# Four-point probe parallel to an insulating edge

**Premises and conventions.** A uniform, isotropic, ohmic film of resistivity $\rho$ and thickness $t$ lies on an insulator. It is treated as a two-dimensional sheet, so its potential $\varphi(x,y)$ does not vary with depth. The sheet fills the half-plane $y>0$, and no current crosses its edge $y=0$.

Four point contacts, numbered 1 to 4, sit at $x=0,\ s,\ 2s,\ 3s$ on the line $y=d$. A steady current $I$ enters at contact 1 and leaves at contact 4. Contacts 2 and 3 draw no current, and the reading is $V=\varphi_2-\varphi_3$. The potential stays bounded far from the contacts.

## 1. On the origin of ln 2

**Problem.** Remove the edge for the moment, so that the sheet fills the whole plane. Find the potential and the reading.

**Solution.** Multiplying Ohm's law by the thickness gives the current per unit width,

$$\mathbf K=-\frac{1}{R_s}\nabla\varphi,\qquad R_s=\frac{\rho}{t}.$$

Resistivity and thickness thus enter through one quantity, the sheet resistance $R_s$. Charge conservation, $\nabla\cdot\mathbf K=0$, makes $\varphi$ harmonic away from the current contacts.

A current $I$ spreading evenly from a point crosses a circle of radius $r$ with $K=I/(2\pi r)$. Integration gives $\varphi=-(R_sI/2\pi)\ln(r/r_0)$, where $r_0$ is an arbitrary length. Adding the sink at contact 4 cancels $r_0$:

$$\varphi_0(x,y)=\frac{R_sI}{2\pi}\ln\frac{r_4}{r_1}=\frac{R_sI}{4\pi}\ln\frac{(x-3s)^2+(y-d)^2}{x^2+(y-d)^2}. \tag{1}$$

Here $r_1$ and $r_4$ are the distances from contacts 1 and 4. Their ratio tends to 1 at large distance, so $\varphi_0$ tends to zero there.

At contact 2 the ratio $r_4/r_1$ is 2, and at contact 3 it is 1/2. The two contacts contribute equally to the difference, which turns $2\pi$ into $\pi$:

$$\frac{V_0}{I}=\frac{R_s}{\pi}\ln 2. \tag{2}$$

For any reading $V$, define the *apparent* sheet resistance as the value obtained by inverting (2):

$$R_{\rm app}=\frac{\pi}{\ln 2}\,\frac{V}{I}. \tag{3}$$

## 2. On the sign of the image

**Problem.** Restore the edge, with $d>0$. Try $\varphi=\varphi_0(x,y)+\sigma\,\varphi_0(x,-y)$, find $\sigma$, and show that any other solution gives the same reading.

**Solution.** The added term is the potential of a mirror pair of contacts at $(0,-d)$ and $(3s,-d)$. Both lie outside the film, so the term is harmonic inside it and leaves the currents at the real contacts unchanged.

The edge condition is $K_y=0$, that is, $\partial\varphi/\partial y=0$ at $y=0$. Reflection reverses the sign of a $y$ derivative, so

$$\left.\frac{\partial\varphi}{\partial y}\right|_{y=0}=(1-\sigma)\left.\frac{\partial\varphi_0}{\partial y}\right|_{y=0}.$$

By (1), the derivative on the right does not vanish identically. Hence $\sigma=+1$: the image of the source is a source, and the image of the sink is a sink. The potential is

$$\varphi=\varphi_0+\frac{R_sI}{4\pi}\ln\frac{(x-3s)^2+(y+d)^2}{x^2+(y+d)^2}. \tag{4}$$

Now take the difference of two solutions. Their logarithmic singularities cancel, leaving a bounded harmonic function with zero normal derivative on the edge. Its even reflection across the edge is bounded and harmonic in the whole plane, and is therefore constant by Liouville's theorem. A constant drops out of $V$.

## 3. On whether the image adds current

**Problem.** Equation (4) contains two sources of strength $I$. Show that the current flowing through the film from contact 1 to contact 4 is still $I$.

**Solution.** That current has to cross the midline $x=a$, where $a=3s/2$. Differentiating (4) there gives

$$K_x(a,y)=\frac{I}{\pi}\left[\frac{a}{a^2+(y-d)^2}+\frac{a}{a^2+(y+d)^2}\right].$$

Integrate each term across the film:

$$\int_0^\infty K_x\,dy=I\left(\frac12+\frac1\pi\arctan\frac da\right)+I\left(\frac12-\frac1\pi\arctan\frac da\right)=I.$$

The first term is the part of the current that passes at $y>0$ in the unbounded sheet. The second, supplied by the images, equals the part that would have passed at $y<0$. The images thus return to the film the current that the missing half-plane would have carried.

## 4. On the square roots behind the factor 1/2

**Problem.** Find $V/I$ and the factor by which the edge changes the reading.

**Solution.** The image line lies $2d$ from the probe line. Contact 2 is therefore at a distance $\sqrt{s^2+4d^2}$ from the image source and $\sqrt{4s^2+4d^2}$ from the image sink. Equation (4) gives

$$\varphi_2=\frac{R_sI}{2\pi}\left[\ln 2+\ln\frac{\sqrt{4s^2+4d^2}}{\sqrt{s^2+4d^2}}\right].$$

At contact 3 the distances to sources and sinks are exchanged, so $\varphi_3=-\varphi_2$ and $V=2\varphi_2$. Taking the square roots out of the logarithm yields

$$\boxed{\frac VI=\frac{R_s}{\pi}\left[\ln 2+\frac12\ln\frac{4s^2+4d^2}{s^2+4d^2}\right]} \tag{5}$$

With $u=d/s$, the fraction inside the logarithm is $1+3/(1+4u^2)$. Dividing (5) by (2) defines the edge factor

$$F(u)=\frac{V}{V_0}=1+\frac{1}{2\ln 2}\ln\left(1+\frac{3}{1+4u^2}\right). \tag{6}$$

In this convention the apparent value is *divided* by the factor:

$$R_s=\frac{R_{\rm app}}{F(d/s)}. \tag{7}$$

Since $F>1$, an uncorrected reading overstates the sheet resistance. Scaling $s$ and $d$ together leaves $F$ unchanged.

## 5. On the doubling at the edge

**Problem.** Find how $F$ varies with distance, and obtain its value at $d=0$ by a second argument. What would change if the edge were an equipotential?

**Solution.** Differentiating (6) gives

$$\frac{dF}{du}=-\frac{3u}{\ln 2\,(1+u^2)(1+4u^2)}. \tag{8}$$

This is negative for $u>0$. The factor falls monotonically from $F(0)=1+\ln4/(2\ln2)=2$ towards 1 as $u\to\infty$. The reading therefore doubles as $d$ goes to zero.

For the second argument, put the contacts on the edge itself. Radial flow from each current contact runs along the edge at $y=0$ and so satisfies the boundary condition. The current now crosses a semicircle, giving $K=I/(\pi r)$ in place of $I/(2\pi r)$. Every potential difference of Problem 1 doubles.

The slope (8) vanishes at the edge, where

$$F=2-\frac{3u^2}{2\ln2}+O(u^4).$$

The slope is steepest where $1-5u^2-12u^4=0$, or $u^2=(\sqrt{73}-5)/24$. A given small error in position thus changes $F$ most at $u$ = 0.384.

An equipotential edge requires $\sigma=-1$ in Problem 2, which makes $\varphi=0$ along $y=0$. The image term in (5) changes sign, and the factor becomes $2-F$. That reading falls to zero at the edge, so the doubling depends on the premise that the edge insulates.

The plot below shows $V/V_0$ against $u=d/s$ for both kinds of edge. The factor $F$ of the insulating edge falls from 2 and the factor $2-F$ of the equipotential edge rises from zero, as mirror images about the value 1 of the unbounded sheet. Both curves start flat, change fastest at $u$ = 0.384, and come close to 1 within a few probe spacings.

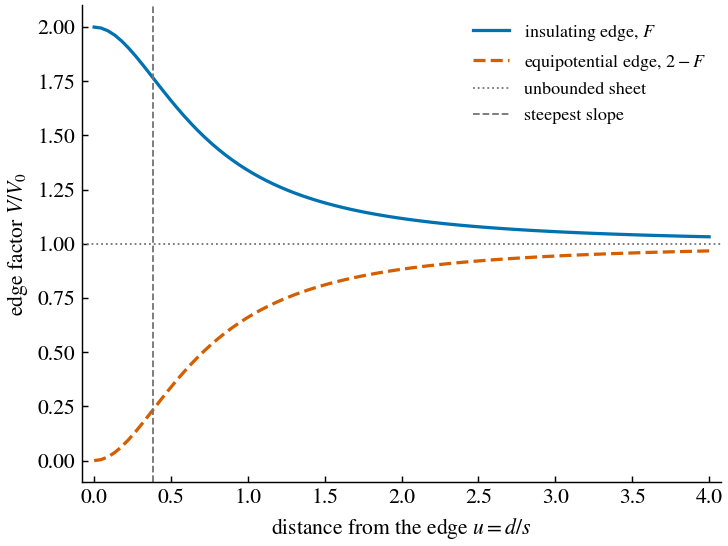

## 6. On how far is far enough

**Problem.** Bound the relative excess $F-1$ at large distance. Then find the distance beyond which it stays below a tolerance $\varepsilon$, with $0<\varepsilon<1$.

**Solution.** For $z>0$ one has $z/(1+z)<\ln(1+z)<z$. Setting $z=3/(1+4u^2)$ in (6) gives

$$\frac{3}{8\ln2\,(u^2+1)}<F-1<\frac{3}{8\ln2\,(u^2+\tfrac14)}.$$

The two bounds have the same leading behaviour at large $u$, so

$$F-1\sim\frac{3}{8\ln2}\left(\frac sd\right)^2.$$

The influence of the edge decays as the inverse square of the distance, with a coefficient of 0.541.

To meet the tolerance, put $F=1+\varepsilon$ in (6). Then $1+3/(1+4u^2)=4^{\varepsilon}$, whose positive root is

$$u_\varepsilon=\frac12\sqrt{\frac{3}{4^{\varepsilon}-1}-1}. \tag{9}$$

Because $F$ decreases, the excess is below $\varepsilon$ for all $d>u_\varepsilon s$. A tolerance of 5 % needs a distance of 3.19 spacings, and one of 1 % needs 7.31 spacings.

## 7. On a TiN film near a cleaved edge

**Problem.** Represent a TiN film on an insulating layer by a model sheet that meets the premises above, with an assumed thickness of 50 nm. Take the cleaved edge as straight and insulating, and the other edges as infinitely distant. A probe of spacing 1.0 mm stands parallel to the cleave at $d$ = 0.5 mm. A current of 1.00 mA gives an illustrative reading of 13.0 mV. The results belong to this model film.

(a) Find the sheet resistance and the resistivity.

(b) Find the range of $R_s$ if $d$ is uncertain by ±0.05 mm.

(c) Predict the readings at other distances.

(d) Find where the uncorrected value is within 1 % of $R_s$.

**Solution.** (a) Equation (3) gives $R_{\rm app}$ = 58.9 Ω. At $u$ = 0.50, equation (6) gives $F$ = 1.661. By (7), the sheet resistance is $R_s$ = 35.5 Ω, so the uncorrected value is 66.1 % too high. With the assumed thickness, $\rho=R_st$ = 1.77 × 10⁻⁶ Ω m.

(b) For a fixed reading, a smaller $d$ means a larger $F$ and hence a smaller $R_s$. The two ends of the interval give $F$ = 1.705 and $F$ = 1.619. The sheet resistance therefore lies between 34.6 Ω and 36.4 Ω.

(c) Hold $R_s$ at the value from (a). Equation (2) gives $V_0$ = 7.83 mV, and each entry follows from $V=FV_0$ and $R_{\rm app}=FR_s$.

| $d$ (mm) | $F$ | $V$ (mV) | $R_{\rm app}$ (Ω) |
|---|---|---|---|
| 0 | 2 | 15.65 | 70.9 |
| 0.5 | 1.661 | 13.00 | 58.9 |
| 1 | 1.339 | 10.48 | 47.5 |
| 2 | 1.117 | 8.74 | 39.6 |
| 5 | 1.021 | 7.99 | 36.2 |
| 10 | 1.005 | 7.87 | 35.7 |

The model film is uniform, so the whole rise of $R_{\rm app}$ towards the cleave comes from the boundary.

(d) By (9), the probe must stand at least 7.31 mm from the cleave. To meet the same tolerance at the original distance of 0.5 mm, its spacing must be at most $d/u_\varepsilon$ = 0.0684 mm.